Diagonalized the 2p⁵3d¹ final states of a model 3d⁰ ion: no crystal field, no 3d spin-orbit coupling, all Coulomb energies scaled together.

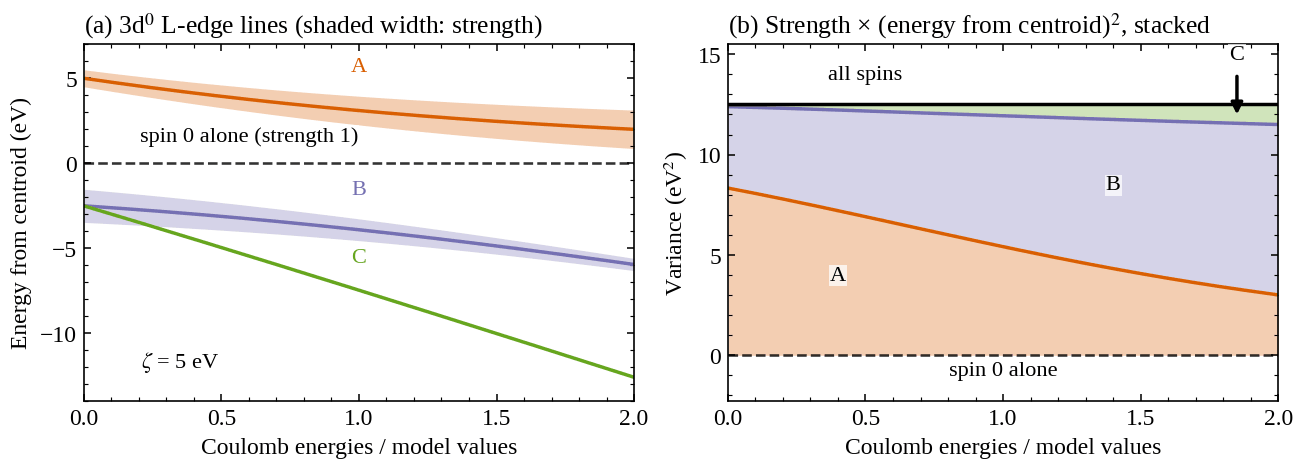

The black line in (b) stays level while the orange area under it shrinks to well under half. Line C puzzles me too: in (a) its shading is too thin to see, yet in (b) it ends as a clear green wedge.

Possible reason: the bright state $|B\rangle$ is the only ¹P term here, so the Coulomb part merely shifts it. Measured from the centroid, $H|B\rangle$ is then just $H_{so}|B\rangle$, all triplet, with squared norm $\zeta^2/2 = 25/2 = 12.5$ eV². The black line agrees.

Now C, at the right edge. The wedge is about 1 eV² thick. Dividing by the square of C's distance from the centroid in (a) gives a strength of about 0.006. So some 0.6% of the intensity carries 8% of the variance.

So the two settings do separate jobs. The Coulomb scale decides which lines carry the variance; the spin space decides whether there is any. With spin 0 alone, the dashed lines hold at every scale, and the missing variance is the same throughout. Stronger Coulomb terms don't make the triplets safe to drop if width is what I'm after.